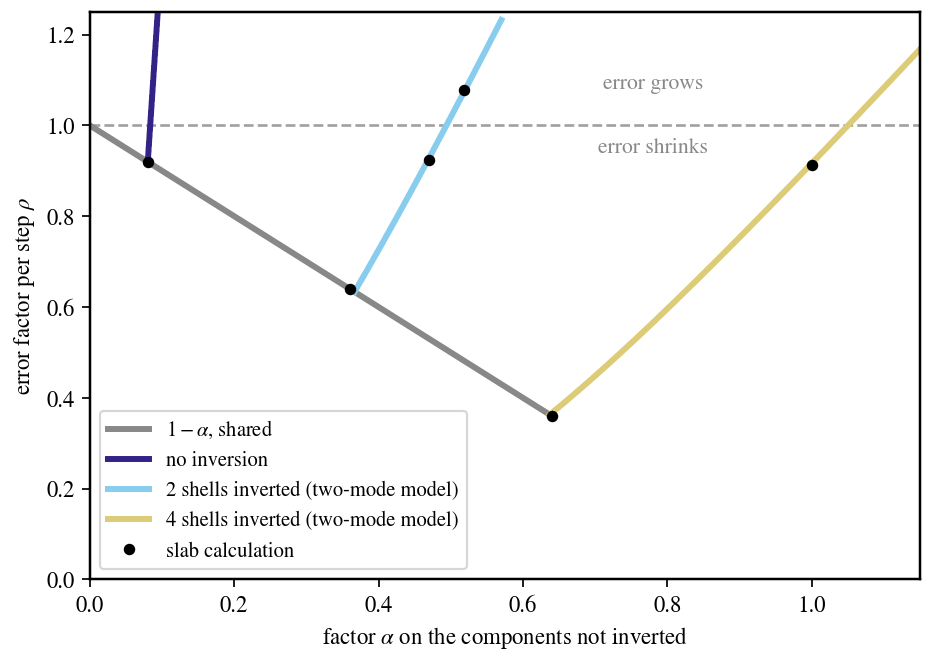

**Exercise**

A self-consistent calculation searches for the potential of electrons in a metal slab surrounded by vacuum. At each step, the residual (output minus input potential) is used to correct the input. Long-wavelength errors push charge across the slab and provoke a large response.

One remedy is to treat the longest wavelengths separately. For the first few shells, each a pair of wave vectors $\pm G$, the correction comes from the inverted dielectric matrix. In all other components, the residual is simply multiplied by $\alpha$. With no inversion, $\alpha$ acts on everything. Near the solution, a generic error eventually shrinks or grows by the factor $\rho$ per step.

Your run inverts 4 shells and uses $\alpha=1$.

1. How many steps does it need to reduce a small error 1000-fold? Compare this with the best run without inversion.
2. How far can you reduce the number of steps by changing only $\alpha$?
3. Does the slowest error component keep its sign from step to step at $\alpha=1$? And at $\alpha=0.5$?
4. To save work, you now invert only 2 shells but keep the $\alpha$ from part 2. What happens, and what should you do?

**Solution**

**1.** After $N$ steps the error has changed by $\rho^N$, so $N=\ln 1000/|\ln\rho|$. The black point on the yellow curve at $\alpha=1$ lies at $\rho\approx0.91$, giving $N\approx6.91/0.094\approx73$. Without inversion, the best setting is the corner where dark blue meets grey. There $\rho\approx0.92$ and $N\approx83$. At $\alpha=1$, the inversion has bought very little.

**2.** Follow the yellow curve down to its corner with the grey line. The point there has $\rho\approx0.36$, so $N\approx6.91/1.02\approx6.8$, or 7 steps. The same inverted block now works about ten times faster.

**3.** Suppose an error $e$ produces a residual $-\lambda e$, where $\lambda$ measures the strength of the response. The step leaves $(1-\alpha\lambda)e$. At very short wavelengths the electrons barely respond, so $\lambda\approx1$ and the factor is $1-\alpha$. This is the grey line, which inverting a few long-wavelength shells cannot move. At $\alpha=0.5$ it sets the rate for 4 shells: the correction is too small, and the error keeps its sign.

At $\alpha=1$ the grey line would reach zero, so another component must be the slowest. On the rising yellow branch a larger $\alpha$ makes matters worse: the correction overshoots, and the error changes sign at every step. The figure shows only the magnitude of this negative factor.

**4.** Go up from the old $\alpha$ to the light blue curve: it has already crossed the dashed line and left the frame. The error grows. Move $\alpha$ back to the light blue corner, where $\rho\approx0.63$ and about 15 steps suffice.

Inverting more shells therefore pays off by allowing a larger $\alpha$, and the two settings must be chosen together. The numbers belong to this model slab, with a uniform positive background and no exchange or correlation, and are not rates for a real surface.